# Eigenvalue shift from a small absorbing hole

## The problem and its premises

**Student:** A thin threading dislocation takes up a tiny fraction of a GaN layer. Why shouldn't its effect on the carrier lifetime be proportional to that fraction?

**Lecturer:** Because the loss is set by the diffusive flux into the absorber, and we can compute that flux. Take a model in which the excess minority-carrier density $N$ obeys

$$\frac{\partial N}{\partial t}=D\nabla^2N-\frac{N}{\tau_0},$$

with constant diffusivity $D$, constant background lifetime $\tau_0$ and no drift. The carriers occupy a bounded, connected domain $\Omega$ with a smooth reflecting wall, from which a small region is removed. I call that region the hole, in the geometric sense of the word. It absorbs perfectly, so $N=0$ on its boundary.

From here on, measure lengths in units of a size $L$ of the domain. A mode $N=u(\mathbf x)e^{-t/\tau}$ then satisfies

$$-\nabla^2u=\lambda u,\qquad u=0\ \text{on the hole},\qquad \partial_nu=0\ \text{on the wall}, \tag{1}$$

where $\partial_n$ is the normal derivative, and it decays at the rate

$$\frac1\tau=\frac1{\tau_0}+\frac{D\lambda}{L^2}. \tag{2}$$

**Student:** What does "small" mean for a hole of arbitrary shape?

**Lecturer:** The hole is the set $\mathbf x_0+\varepsilon K$, and $\varepsilon\to0$. The point $\mathbf x_0$ is fixed in the interior of $\Omega$. The shape $K$ is fixed, bounded and connected, contains the origin, and has a smooth boundary and a connected exterior.

Without the hole, let the eigenvalues be $\mu_0<\mu_1\le\mu_2\le\dots$, with real eigenfunctions $\phi_j$ that are orthonormal on $\Omega$. For the reflecting wall, $\mu_0=0$ and $\phi_0=|\Omega|^{-1/2}$, where $|\Omega|$ is the volume or area. We follow one simple eigenvalue $\mu$ with eigenfunction $\phi$.

I also adopt the premise of matched asymptotic expansions. The function $u$ has an outer expansion at fixed $\mathbf x$, beginning with $\phi$, and an inner expansion at fixed $\mathbf y=(\mathbf x-\mathbf x_0)/\varepsilon$. The two agree in the overlap $\varepsilon\ll r\ll1$, where $r=|\mathbf x-\mathbf x_0|$.

## The shift as a flux

**Student:** Why two expansions? I could put a potential of height $V$ on the hole and use first-order perturbation theory.

**Lecturer:** That gives the shift $V\int_{\rm hole}\phi^2$, which diverges in the limit $V\to\infty$ needed to enforce $u=0$. However small the hole is, $u$ must drop from about $\phi(\mathbf x_0)$ to zero next to it, and the inner expansion describes that drop.

Apply Green's second identity to $u$ and $\phi$ on the perforated domain $\Omega_\varepsilon$. The eigenvalue equations give

$$\int_{\Omega_\varepsilon}(\phi\nabla^2u-u\nabla^2\phi)\,d\mathbf x=(\mu-\lambda)\int_{\Omega_\varepsilon}u\phi\,d\mathbf x .$$

The left side equals the boundary integral of $\phi$ times the outward derivative of $u$, minus $u$ times the outward derivative of $\phi$. On the wall both derivatives vanish. On the hole $u=0$, which removes the second term. Let $\partial_n$ on the hole point out of the hole, opposite to the outward normal of $\Omega_\varepsilon$. Then

$$(\lambda-\mu)\int_{\Omega_\varepsilon}u\phi\,d\mathbf x=\oint_{\rm hole}\phi\,\partial_nu\,dS. \tag{3}$$

This identity holds for any size of hole, in two dimensions and in three.

## Three dimensions

**Student:** But the right side of (3) contains the unknown $u$ just where it differs most from $\phi$.

**Lecturer:** The inner expansion supplies it there. In the variable $\mathbf y$, equation (1) reads $\nabla_y^2u=-\varepsilon^2\lambda u$, so at leading order $u$ is harmonic outside $K$. It vanishes on the boundary $\partial K$, and matching requires it to approach $\phi(\mathbf x_0)$ at large $|\mathbf y|$. Hence $u\simeq\phi(\mathbf x_0)\,w(\mathbf y)$, where $w$ is the harmonic function that vanishes on $\partial K$ and tends to 1 at infinity. Its multipole expansion is

$$w=1-\frac{c}{|\mathbf y|}+O(|\mathbf y|^{-2}). \tag{4}$$

This defines the capacity $c$ of $K$. Since $c/|\mathbf y|=\varepsilon c/r$, the hole itself has capacity $C=\varepsilon c$. For the unit ball $w=1-1/|\mathbf y|$, so in this convention the capacity of a ball is its radius.

Because $w$ is harmonic, the divergence theorem equates its flux through $\partial K$ to its flux through a large sphere, which by (4) is $4\pi c$. The same theorem applied to $w\nabla_yw$ gives $\int|\nabla_yw|^2d\mathbf y=4\pi c$ over the exterior of $K$, so $c>0$.

On returning to $\mathbf x$, the surface element brings a factor $\varepsilon^2$ and the derivative a factor $1/\varepsilon$. The flux of $u$ is therefore $4\pi C\phi(\mathbf x_0)$ at leading order. In (3), $\phi=\phi(\mathbf x_0)+O(\varepsilon)$ on the hole, and the integral on the left tends to $\int_\Omega\phi^2d\mathbf x=1$. Thus

$$\boxed{\lambda=\mu+4\pi C\,\phi(\mathbf x_0)^2+o(\varepsilon)} \tag{5}$$

Where $\phi(\mathbf x_0)\ne0$, the shift is positive and of order $\varepsilon$, although the volume of the hole is of order $\varepsilon^3$. On a nodal surface of $\phi$ the term of order $\varepsilon$ vanishes.

**Student:** The factor $4\pi$ came out of a matching premise. Can you check it against a problem solved without matching?

**Lecturer:** The wall term in Green's identity also vanishes when $u$ and $\phi$ are both zero on the wall, so (5) holds for an absorbing wall too. Take the unit ball with such a wall and a concentric hole of radius $\varepsilon$. The lowest mode of this shell is

$$u\propto\frac1r\sin\frac{\pi(r-\varepsilon)}{1-\varepsilon},\qquad \lambda=\frac{\pi^2}{(1-\varepsilon)^2}=\pi^2+2\pi^2\varepsilon+O(\varepsilon^2).$$

Without the hole, the normalized mode is $\phi=\sin(\pi r)/(\sqrt{2\pi}\,r)$, so $\phi(0)^2=\pi/2$. With $C=\varepsilon$, equation (5) gives the shift $4\pi\varepsilon\cdot\pi/2=2\pi^2\varepsilon$, in agreement.

## Two dimensions: the leading term

**Student:** A dislocation is a line. Can't I repeat the argument in the plane with another constant in place of $4\pi$?

**Lecturer:** The reduction to a plane holds for a straight absorbing cylinder that crosses a layer at right angles, with reflecting top and bottom faces. The variables then separate, and the lowest mode is uniform along the line. But the inner problem changes. Outside a unit disc, the radial harmonic functions that vanish on the rim are multiples of $\ln|\mathbf y|$, and none of them tends to 1.

For a general planar shape $K$, take instead the harmonic function that vanishes on $\partial K$ and grows like $\ln|\mathbf y|$:

$$w=\ln\frac{|\mathbf y|}{d}+O(|\mathbf y|^{-1}),\qquad \oint_{\partial K}\partial_nw\,ds=2\pi. \tag{6}$$

The flux again follows from the divergence theorem. The constant $d$ defines the logarithmic capacity of $K$, and $d=1$ for the unit disc.

In outer variables $w\simeq\ln r-\ln(\varepsilon d)$. Write the inner solution as $u\simeq A\nu w$, with an amplitude $A$ and

$$\nu=-\frac1{\ln(\varepsilon d)},$$

which is positive for $\varepsilon d<1$ and tends to zero with $\varepsilon$. In the overlap this solution becomes

$$u\simeq A\,(1+\nu\ln r). \tag{7}$$

Now specialize to the lowest mode with a reflecting wall, so that $\mu=0$. Matching at leading order in $\nu$ gives $A\simeq\phi_0$. In the plane the factors of $\varepsilon$ from the line element and the derivative cancel, so the flux of $u$ is $2\pi\nu A$. Equation (3) yields

$$\lambda\simeq2\pi\nu\,\phi_0^2=\frac{2\pi\nu}{|\Omega|}. \tag{8}$$

## Two dimensions: the next term

**Student:** Equation (8) doesn't contain the position of the hole, and $\nu$ falls merely logarithmically. How do you get the correction?

**Lecturer:** By matching both terms of (7) while keeping $\lambda$ in the outer equation. Since $\nabla^2\ln r=2\pi\delta(\mathbf x-\mathbf x_0)$, the logarithm in (7) makes the outer solution satisfy

$$(\nabla^2+\lambda)u=2\pi\nu A\,\delta(\mathbf x-\mathbf x_0).$$

Define the Green function $G_\lambda$ by $(\nabla^2+\lambda)G_\lambda=-\delta(\mathbf x-\mathbf x_0)$, with $\partial_nG_\lambda=0$ on the wall. By (8), $0<\lambda<\mu_1$ for small $\nu$. So $\lambda$ is not an eigenvalue of the unperforated domain, $G_\lambda$ is unique, and $u=-2\pi\nu A\,G_\lambda$. Near $\mathbf x_0$,

$$G_\lambda=-\frac1{2\pi}\ln r+R_\lambda+O(r),$$

which defines the number $R_\lambda$. The outer solution therefore behaves as $A\nu\ln r-2\pi\nu AR_\lambda$. Its logarithm agrees with that of (7), and the constants agree if

$$1+2\pi\nu R_\lambda=0. \tag{9}$$

**Student:** You dropped terms on both sides of that match. Couldn't they compete with a correction of order $\nu^2$?

**Lecturer:** The inner side omits terms of order $1/|\mathbf y|=\varepsilon/r$, and the outer side omits terms of order $r$. At $r=\varepsilon^{1/2}$, inside the overlap, both are of order $\varepsilon^{1/2}$. The term $\varepsilon^2\lambda u$ left out of the inner equation contributes a relative amount of order $\varepsilon^2|\mathbf y|^2=r^2$, which is smaller still. Since $\varepsilon=e^{-1/\nu}/d$, all these terms vanish faster than any power of $\nu$. Equation (9) thus determines every order of the expansion in $\nu$.

To solve it, introduce the Neumann Green function $G$ and its regular part $R$:

$$\nabla^2G=\frac1{|\Omega|}-\delta(\mathbf x-\mathbf x_0),\qquad \partial_nG=0\ \text{on the wall},\qquad \int_\Omega G\,d\mathbf x=0, \tag{10}$$

$$G(\mathbf x,\mathbf x_0)=-\frac1{2\pi}\ln r+R(\mathbf x,\mathbf x_0).$$

Abbreviate $R_0=R(\mathbf x_0,\mathbf x_0)$.

**Student:** Why the extra $1/|\Omega|$? And if I add a constant to $G$, doesn't $R_0$ change?

**Lecturer:** The wall condition forces the integral of $\nabla^2G$ to vanish, so the point source needs a compensating uniform term. The zero-mean condition fixes the additive constant, and with it $R_0$.

Multiply each Green function's equation by $\phi_j$ and integrate by parts twice. The coefficient of $\phi_j$ in $G_\lambda$ comes out as $\phi_j(\mathbf x_0)/(\mu_j-\lambda)$. In $G$ it is $\phi_j(\mathbf x_0)/\mu_j$ for $j\ge1$ and zero for $j=0$. Separate the $j=0$ term of $G_\lambda$, and in the others use

$$\frac1{\mu_j-\lambda}=\frac1{\mu_j}+\frac{\lambda}{\mu_j(\mu_j-\lambda)}.$$

This gives

$$G_\lambda=-\frac1{\lambda|\Omega|}+G+\lambda\sum_{j\ge1}\frac{\phi_j(\mathbf x)\phi_j(\mathbf x_0)}{\mu_j(\mu_j-\lambda)}.$$

The logarithms of $G_\lambda$ and $G$ cancel as $\mathbf x\to\mathbf x_0$, leaving

$$R_\lambda=-\frac1{\lambda|\Omega|}+R_0+\lambda S(\lambda),\qquad S(\lambda)=\sum_{j\ge1}\frac{\phi_j(\mathbf x_0)^2}{\mu_j(\mu_j-\lambda)}. \tag{11}$$

**Student:** The series for $G$ diverges at $\mathbf x=\mathbf x_0$. Why may you set $\mathbf x=\mathbf x_0$ in this one?

**Lecturer:** By Parseval's theorem, this sum is the integral of the product of $G$ with its source at $\mathbf x$ and $G_\lambda$ with its source at $\mathbf x_0$. Logarithmic singularities are square-integrable, so the integral is finite and continuous in $\mathbf x$. The same theorem gives

$$S_0\equiv S(0)=\int_\Omega G^2\,d\mathbf x .$$

Comparing the sums term by term for $0<\lambda<\mu_1$ shows that $S_0\le S(\lambda)\le S_0/(1-\lambda/\mu_1)$.

Now insert (11) into (9):

$$\frac1{\lambda|\Omega|}-\lambda S(\lambda)=\frac1{2\pi\nu}+R_0. \tag{12}$$

On $0<\lambda<\mu_1$ the left side decreases monotonically from $+\infty$, so for small $\nu$ there is a single root. Because $S>0$, that root obeys

$$\lambda=\frac{2\pi\nu/|\Omega|}{1+2\pi\nu R_0+2\pi\nu\lambda S(\lambda)}<\lambda_*\equiv\frac{2\pi\nu/|\Omega|}{1+2\pi\nu R_0}. \tag{13}$$

Hence $\lambda=O(\nu)$, and the bounds on $S$ give $S(\lambda)=S_0+O(\nu)$. The last term in the first denominator is then $(2\pi\nu)^2S_0/|\Omega|+O(\nu^3)$. Expanding the fraction as a geometric series gives

$$\lambda=\frac{2\pi\nu}{|\Omega|}\left[1-2\pi\nu R_0+(2\pi\nu)^2\left(R_0^2-\frac{S_0}{|\Omega|}\right)+O(\nu^3)\right]. \tag{14}$$

The first two terms are the planar result:

$$\boxed{\lambda=\frac{2\pi\nu}{|\Omega|}\Big[1-2\pi\nu R(\mathbf x_0,\mathbf x_0)\Big]+O(\nu^3),\qquad \nu=-\frac1{\ln(\varepsilon d)}} \tag{15}$$

The size and shape of the hole enter through the product $\varepsilon d$. Its position and the shape of the wall first enter at order $\nu^2$, through $R_0$.

**Student:** But $\nu$ contains the logarithm of a length measured in your arbitrary unit $L$. A lifetime cannot depend on that choice.

**Lecturer:** Change the unit so that all lengths are multiplied by $s$. Then $1/(2\pi\nu)$ decreases by $(\ln s)/2\pi$. The function $G$ keeps its value at corresponding points, while $-(\ln r)/2\pi$ decreases by the same amount, so $R_0$ increases by $(\ln s)/2\pi$. The right side of (12) is unchanged. On the left, $\lambda$ scales as $s^{-2}$, while $|\Omega|$ and $S$ scale as $s^2$, so the rate $D\lambda/L^2$ is unchanged too. The rate from the truncated form (15) changes at order $\nu^3$, within its stated remainder.

Both boxed results rest on one perfectly absorbing hole of fixed shape, shrinking to a fixed interior point, and on the matching premise. Equation (5) concerns a simple eigenvalue in three dimensions, with $\phi$ normalized. Equation (15) concerns the lowest eigenvalue of a planar domain with a reflecting wall.

## Illustration: threading dislocations in a model GaN layer

**Student:** A layer has many dislocations and no wall around each. What is $\Omega$?

**Lecturer:** As a further premise of the model, give each dislocation a circular cell with a reflecting wall, and place it at the centre as an absorbing cylinder of radius $a$. For an areal density $\rho$, the cell radius $L$ follows from $\pi L^2\rho=1$. Then $\Omega$ is the unit disc, $|\Omega|=\pi$, $d=1$ and $\varepsilon=a/L$.

The radial solution of (10) is

$$G=-\frac{\ln r}{2\pi}+\frac{r^2}{4\pi}+R_0 .$$

The quadratic term has Laplacian $1/\pi$ and cancels the slope of the logarithm at $r=1$. The first two terms integrate over the disc to $1/4+1/8=3/8$, so zero mean requires $R_0=-3/(8\pi)$. Then

$$S_0=\frac1{2\pi}\int_0^1\left(-\ln r+\frac{r^2}{2}-\frac34\right)^2r\,dr=\frac{7}{192\pi},$$

and (14) becomes

$$\lambda=2\nu\left[1+\frac34\nu+\frac5{12}\nu^2+O(\nu^3)\right],\qquad \nu=\frac1{\ln(L/a)}. \tag{16}$$

**Student:** An order symbol doesn't tell me the error at a given $\nu$. What can we compare with?

**Lecturer:** The annulus can be solved with Bessel functions. With $\lambda=k^2$, the function $u=J_0(kr)Y_1(k)-Y_0(kr)J_1(k)$ solves the differential equation in (1). Its slope vanishes at $r=1$, because $J_0'=-J_1$ and $Y_0'=-Y_1$. The condition on the hole is

$$J_0(k\varepsilon)Y_1(k)-Y_0(k\varepsilon)J_1(k)=0, \tag{17}$$

and the smallest positive root gives the lowest eigenvalue.

Take the assumed model parameters $\rho$ = 10⁸ cm$^{-2}$, $a$ = 10 nm, $D$ = 2 cm$^2$/s and $\tau_0$ = 10 ns. The numbers that follow are results for this model layer. The cell radius is 564 nm, so $\varepsilon$ = 0.0177 and $\nu$ = 0.248.

| Formula | $\lambda$ | Deviation from (17), in percent |
|---|---|---|
| Leading term (8) | 0.4959 | −17 |
| Two-term result (15) | 0.5882 | −2.1 |
| Three terms of (16) | 0.6009 | −0.012 |
| $\lambda_*$ of (13) | 0.6092 | 1.4 |
| Root of (17) | 0.6009 | reference |

Each added term reduces the deviation, and $\lambda_*$ lies above the root.

How far do these approximations hold as the hole grows? The plot shows the five values of $\lambda$ against the radius $a$, on a logarithmic axis, with the cell radius fixed at $L$ = 564 nm. As $a$ increases, (8) and (15) fall further below the root of (17) and $\lambda_*$ rises further above it, while the three terms of (16) stay close to it over the whole range.

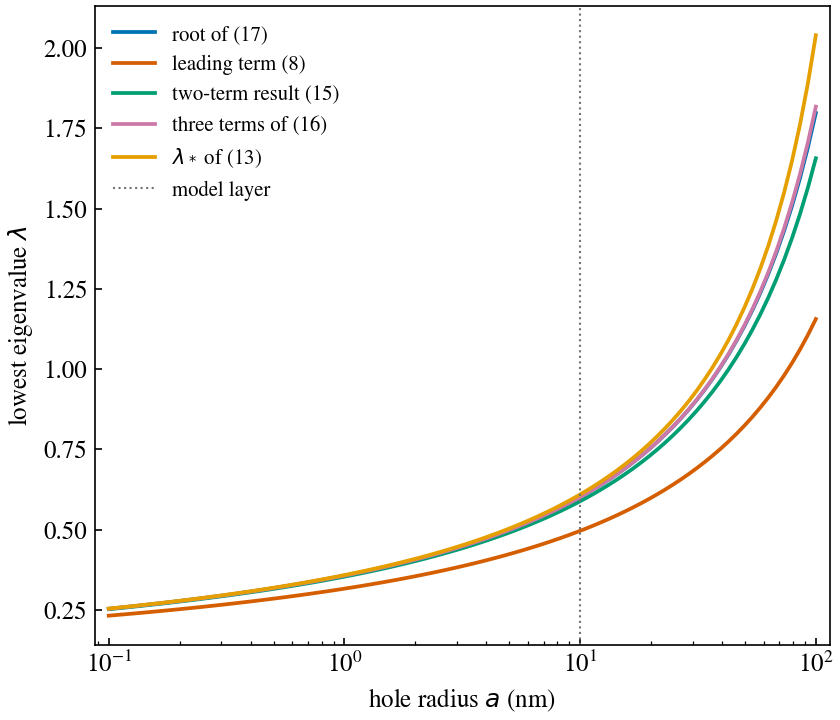

**Student:** Then how much of the recombination does that thin line account for?

**Lecturer:** With $1/L^2=\pi\rho$, equations (2) and (15) give the decay rate of the slowest mode as

$$\frac1\tau\simeq\frac1{\tau_0}+2\pi\rho D\,\nu\left(1+\frac34\nu\right).$$

The dislocation term is 0.370 ns$^{-1}$. It shortens the lifetime from 10 ns to 2.13 ns, against 2.09 ns from the root of (17). Its share of the total rate is $1-\tau/\tau_0$. The absorbing cylinders, which fill 0.031 percent of the model layer, thus take 79 percent of the carriers that recombine in this mode.